\paragraph{Wrong attempt.}

\textbf{Student:} A laser sends power $P$ through a bus waveguide into a ring of circumference $L$ and group velocity $v$. Each mode loses energy at the rate $\kappa$, its angular full linewidth; $\kappa_e$ is the part into the bus. On resonance, $\dot a=-\kappa a/2+\sqrt{\kappa_e P/\hbar\omega}$ gives $|a|^2=4\kappa_eP/(\hbar\omega\kappa^2)$ pump photons, hence the circulating power
\begin{equation}
P_c=\frac{\hbar\omega v|a|^2}{L}=EP,\qquad E=\frac{4v\kappa_e}{L\kappa^2}.
\end{equation}
Let $\gamma P_c$ be the Kerr phase per length. I take the prefactor $2\gamma^2v^2/\kappa$, to be derived below, and enhance $P^2$ once:
\begin{equation}
R_{\rm wrong}=\frac{2\gamma^2v^2}{\kappa}\,E P^2=\frac{8\gamma^2v^3\kappa_eP^2}{L\kappa^3}.
\end{equation}

\paragraph{Symptom.}

\textbf{Lecturer:} Halve $\kappa_e$, add internal loss to keep $\kappa$, and double $P$. Then $P_c$ is unchanged, yet your rate doubles.

\textbf{Student:} Couldn't the weaker coupler change how many pairs get out?

\textbf{Lecturer:} $R$ counts pairs created inside the ring, before escape or loss. The same pump field in the same modes must create them at the same rate.

\paragraph{Faulty line.}

\textbf{Student:} But there is one ring. Why should it enhance twice?

\textbf{Lecturer:} Your second equation is at fault. Each pair destroys two pump photons, both taken from the enhanced field. The rate therefore contains $P_c^2=E^2P^2$, not $EP^2$.

\paragraph{Mended derivation.}

\textbf{Lecturer:} Take an undepleted classical pump and one signal--idler mode pair, initially in vacuum. Let the modes share $\kappa$, $v$ and $\gamma$, and use one frequency $\omega$ in prefactors. With Kerr shifts included, let the laser be resonant and $2\omega_p=\omega_s+\omega_i$.

Normalise the field so that $|A|^2$ is power. In $\dot A=i\gamma v|A|^2A$, with $A=A_p+A_s+A_i$, the term that drives the signal is $i\gamma vA_p^2A_i^*$. For real $A_p$ the rotating-frame Hamiltonian is
\begin{equation}
H=-\hbar G(a_s^\dagger a_i^\dagger+a_sa_i),\qquad G=\gamma vP_c.
\end{equation}
To lowest order in $G/\kappa$, the one-pair amplitude $b$ obeys
\begin{equation}
\dot b=iG-\kappa b,\qquad |b|^2=\frac{G^2}{\kappa^2}\quad\text{in the steady state}.
\end{equation}

\textbf{Student:} So pairs disappear at $\kappa|b|^2$?

\textbf{Lecturer:} At $2\kappa|b|^2$: either photon can leave first, each at rate $\kappa$. Creation balances this loss:
\begin{equation}
R=\frac{2G^2}{\kappa}=\frac{2\gamma^2v^2}{\kappa}E^2P^2
=\frac{32\gamma^2v^4\kappa_e^2P^2}{L^2\kappa^5}.
\end{equation}
With $\kappa=\omega/Q$ and fixed $\kappa_e/\kappa$, $\gamma$, $v$ and $\omega$, this gives $R\propto P^2Q^3/L^2$. Your test now passes, because $R$ depends on $\kappa_eP$.

\paragraph{Size of the error.}

\textbf{Student:} Does one factor matter that much?

\textbf{Lecturer:} Take a model silicon nitride ring of radius 100 $\mu$m, with loaded $Q$ of 10⁶ and pump power 1 mW. Assume a wavelength of 1550 nm, a group index of 2.1, $\gamma$ of 1 W$^{-1}$\,m$^{-1}$ and $\kappa_e/\kappa$ of 0.5. Then $G/\kappa$ is 0.0439, and the rates are

\begin{itemize}
\item wrong: 12.5 pairs per millisecond;
\item mended: 4690 pairs per millisecond.
\end{itemize}

The wrong rate is too small by the missing factor $E$, which is 374 for this model.

How does the error change with the loaded $Q$? The plot shows both pair rates against $Q$ for a ring of radius 100 $\mu$m, with the pump power held at 1 mW, $\kappa_e/\kappa$ at 0.5 and the other parameters as above. The mended rate climbs as $Q^3$ and the wrong one only as $Q^2$, so the gap between them widens as the ring gets better.

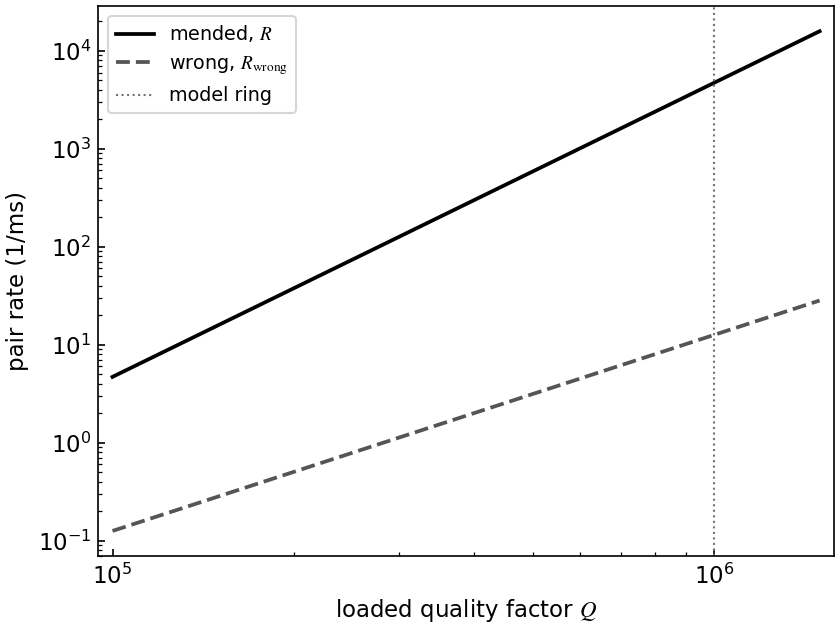

